MULTIVALUED SASAKI EFFECT: SPONTANEOUS VALLEY SYMMETRY BREAKING

Conventions and model. The sample is homogeneous, and e > 0 is the elementary charge. Mobilities are positive, and j is the conventional current density. The x axis lies along [110] and the y axis along [-110]. The current is forced along x, and no transverse current can leave the sample, so j_y = 0. The field component E_x > 0 is held fixed, and E_y is free. The model has two valleys: valley 1 with axis (x + y)/√2, which is [010], and valley 2 with axis (x − y)/√2, which is [100]. These axes lie at +π/4 and −π/4 to the current. Valleys on the [001] axis are left out of the model. The total electron density is n = n₁ + n₂.

PROBLEM 1. Mobility tensors and heating fields

Each valley has mobility μ_l along its axis and μ_t across it. Write the two tensors in the x, y frame, and find the power that an electron takes from the field.

Solution. For a unit vector c along the valley axis the tensor is μ_t I + (μ_l − μ_t) c cᵀ. With c = (1, ±1)/√2 the product c cᵀ has diagonal elements 1/2 and off-diagonal elements ±1/2. Define

μ = (μ_l + μ_t)/2,  a = (μ_l − μ_t)/(μ_l + μ_t),  |a| < 1.

Then

M₁ = μ [[1, a], [a, 1]],  M₂ = μ [[1, −a], [−a, 1]].

The power per electron is e E·M_i·E = e μ F_i², with the heating fields

F₁² = E_x² + E_y² + 2a E_x E_y,
F₂² = E_x² + E_y² − 2a E_x E_y.

Premises for what follows: a is a constant with a ≠ 0, and the power an electron loses to the lattice depends on the electron temperature of its valley alone. The energy balance is taken to give one temperature for each F_i. The mobility of valley i is then μ_i = μ(F_i), with one function μ(F) for both valleys.

At E_y = 0 the valleys are equally hot. A transverse field heats one more than the other.

PROBLEM 2. Populations and transverse current

An electron leaves valley i for the other valley at the rate 1/τ_i, where τ_i = τ(F_i). Find the steady populations and j_y.

Solution. In the steady state the two flows balance, n₁/τ₁ = n₂/τ₂, so

n_i = n τ_i/(τ₁ + τ₂).

The populations are proportional to the intervalley times. The transverse current is

j_y = e n₁μ₁(E_y + aE_x) + e n₂μ₂(E_y − aE_x).

Set u = E_y/E_x and G_i = τ_i μ_i. Then

j_y = e n E_x (G₁ + G₂)/(τ₁ + τ₂) · h(u),
h(u) = u + a (G₁ − G₂)/(G₁ + G₂).

The prefactor is positive, so steady states with j_y = 0 are the zeros of h. Reversing u exchanges F₁ and F₂, hence G₁ and G₂. So h is odd, and u = 0 is a zero: the symmetric state.

PROBLEM 3. The sign of the transverse conductivity

Expand j_y to first order in E_y about the symmetric state.

Solution. To first order, F₁ = E_x(1 + au) and F₂ = E_x(1 − au). Let G(F) = τ(F)μ(F) and

L = d ln(τμ)/d ln F, taken at F = E_x.

Then G₁ − G₂ = 2auLG and G₁ + G₂ = 2G, so

h(u) = (1 + a²L) u.

The prefactor of Problem 2 becomes e n μ E_x. Hence

j_y = e n μ (1 + a²L) E_y.

The symmetric state has negative transverse conductivity when

1 + a² d ln(τμ)/d ln E < 0.

One factor a comes from the difference in heating, the other from the transverse current that each valley carries in the field E_x. Their product a² does not depend on which of μ_l and μ_t is larger. Since |a| < 1, the condition requires L < −1: the product τμ must fall faster than 1/E.

PROBLEM 4. A transverse field of either sign

Let G(F) be positive and differentiable, and let 1 + a²L < 0. Show that steady states with E_y ≠ 0 exist, and bound E_y.

Solution. Since h(0) = 0 and h′(0) = 1 + a²L < 0, h is negative for small positive u. Both G_i are positive, so |G₁ − G₂| < G₁ + G₂. At u = |a| this gives

h(|a|) > |a| − |a| = 0.

By continuity h has a zero u* with 0 < u* < |a|. Since h is odd, −u* is a zero too. At the same E_x there are thus at least three steady states: u = 0, +u* and −u*. Every zero of h obeys |E_y| < |a| E_x, by the same inequality.

PROBLEM 5. Which state does the sample choose?

Let the populations change slowly, while the electron temperatures and E_y follow them at once with j_y = 0. Let |d ln μ/d ln F| ≤ 1. Find the direction in which u moves.

Solution. Take a = −b with 0 < b < 1. The case a > 0 follows by exchanging the valley labels, which leaves h unchanged. The condition j_y = 0 fixes the population ratio r = n₁/n₂ for given u:

r = (μ₂/μ₁)(b + u)/(b − u).

As r is positive, |u| < b.

Step 1: r rises with u. Write m_i for d ln μ/d ln F at F_i. Then

d ln r/du = 2b/(b² − u²) + m₂(b + u)/(1 + u² + 2bu) + m₁(b − u)/(1 + u² − 2bu).

Since |m_i| ≤ 1, the last two terms together have a magnitude of at most

(b + u)/(1 + u² + 2bu) + (b − u)/(1 + u² − 2bu) = 2b(1 − u²)/[(1 + u²)² − 4b²u²].

The denominator equals (1 − u²)² + 4(1 − b²)u², which is at least (1 − u²)². The sum is therefore at most 2b/(1 − u²), which is less than 2b/(b² − u²). So d ln r/du > 0.

Step 2: the sign of dr/dt. From dn₁/dt = n₂/τ₂ − n₁/τ₁, r grows when r < τ₁/τ₂. Inserting r gives

(b + u)/(b − u) < G₁/G₂.

The map X → (X − 1)/(X + 1) is increasing for X > 0. Applied to both sides it gives u/b < (G₁ − G₂)/(G₁ + G₂), which is h(u) < 0.

Result: u rises where h < 0 and falls where h > 0. If 1 + a²L < 0, the symmetric state is unstable. A small positive u grows to the first positive zero of h, and a small negative u goes to the mirror state. The equations favour neither sign; the initial disturbance selects it.

PROBLEM 6. A hot-carrier law for τμ

Let T be the electron temperature of a valley, T_L the lattice temperature and θ = T/T_L. Take these model laws:

(i) μ = μ₀ θ^(−1/2);
(ii) power loss per electron = (3/2) k (T − T_L) θ^(1/2)/τ_E, with constant τ_E;
(iii) 1/τ = w [N + (N + 1) exp(−z)], with z = ε/(kT), constant w, intervalley phonon energy ε, and N the Bose–Einstein occupation at T_L.

In (iii) the first term stands for phonon absorption and the second for emission. Find θ(F) and L.

Solution. Energy balance, e μ F² = power loss, gives

θ(θ − 1) = (F/F₀)²,  F₀² = 3kT_L/(2e μ₀ τ_E),
θ = [1 + √(1 + 4F²/F₀²)]/2.

Taking logarithmic derivatives,

d ln θ/d ln F = 2(θ − 1)/(2θ − 1).

Let z_L = ε/(kT_L), so z = z_L/θ. Since (N + 1)/N = exp(z_L),

1/τ = wN [1 + exp(z_L − z)].

Therefore d ln τ/d ln θ = −zp, where p = 1/[1 + exp(z − z_L)] is the share of emission in the intervalley rate. With d ln μ/d ln θ = −1/2,

L = −(zp + 1/2) · 2(θ − 1)/(2θ − 1).

Also d ln μ/d ln F = −(θ − 1)/(2θ − 1) lies between −1/2 and 0, so the premise of Problem 5 holds.

Limits: L = 0 at θ = 1, and L → −1/2 as θ → ∞. The factor 1 + a²L is thus positive at both ends, and negative transverse conductivity is confined to intermediate fields. Because p < 1 and 2(θ − 1)/(2θ − 1) < 1, it requires z + 1/2 > 1/a², or

T < ε/[k(1/a² − 1/2)].

PROBLEM 7. n-Si at 27 K, current along [110]

Apply the results to the reduced two-valley model. Assumed parameters: μ_l = 4 × 10⁴ cm²/(V s) and μ_t = 1.6 × 10⁵ cm²/(V s) at the lattice temperature, τ_E = 100 ps and ε = 50 meV. Find where the symmetric state loses and regains stability, and find the transverse field at E_x = 10, 40 and 120 V/cm.

Solution. The parameters give

a = −0.600,  1/a² = 2.78,
z_L = 21.5,  F₀ = 18.7 V/cm.

The symmetric state needs L < −2.78 to become unstable. Solving 1 + a²L = 0 with L from Problem 6 gives two crossings:

• from positive to negative at T = 29.6 K, E_x = 6.01 V/cm;
• from negative to positive at T = 236 K, E_x = 154 V/cm.

The upper crossing respects the temperature bound of Problem 6, which is 255 K here.

For the broken states, insert F₁² = E_x²(1 + u² + 2au) and F₂² = E_x²(1 + u² − 2au) into θ(F), form τ_i and G_i, and solve h(u) = 0 for u > 0. The common factor μ₀/(wN) of G₁ and G₂ cancels in h; μ₀ enters h through F₀.

E_x (V/cm) | symmetric T (K) | 1 + a²L | E_y/E_x | n₁/n
10 | 33.3 | −1.02 | 0.557 | 0.960
40 | 72.9 | −1.35 | 0.568 | 0.967
120 | 187 | −0.194 | 0.323 | 0.738

The second and third columns belong to the symmetric state, the last two to the broken state with E_y > 0. In all three rows 1 + a²L is negative, so the symmetric state is unstable. At each listed solution h changes from negative to positive. By Problem 5, neighbouring values of u move towards it, and the broken state is stable.

How many steady states does the sample have at a given E_x? The plot shows h(u) at three values of E_x, with T_L = 27 K and the assumed parameters held fixed; each zero is a steady state, stable where h rises through it and unstable where h falls. At 40 and 120 V/cm an unstable symmetric state lies between two stable broken states, whereas at 200 V/cm, above the upper crossing, only the symmetric state remains and it is stable.

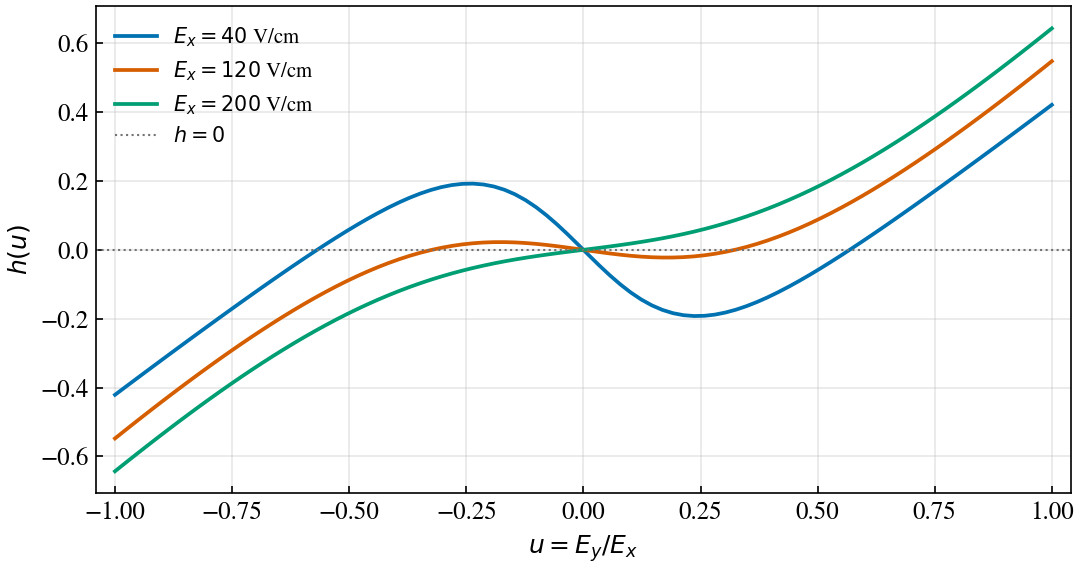

At E_x = 40 V/cm the two broken states have

E_y = +22.7 V/cm or −22.7 V/cm.

The total field is turned by 29.6 degrees from the current, to one side or the other. For E_y > 0 the electron temperatures are 61.7 K in valley 1 and 96.5 K in valley 2. As a < 0, the positive E_y lowers the heating field of valley 1 and raises that of valley 2. The cooler valley keeps its electrons longer and holds the larger population. That population carries a negative transverse current in the field E_x, and the positive E_y compensates it. Reversing E_y exchanges the valleys.

The crystal directions and the forced current treat both valleys alike, yet the stable states found here do not. This is the multivalued Sasaki effect: one E_x, two opposite transverse fields, and a valley polarisation whose sign is set by the initial disturbance. The numerical values are those of the model with its assumed parameters.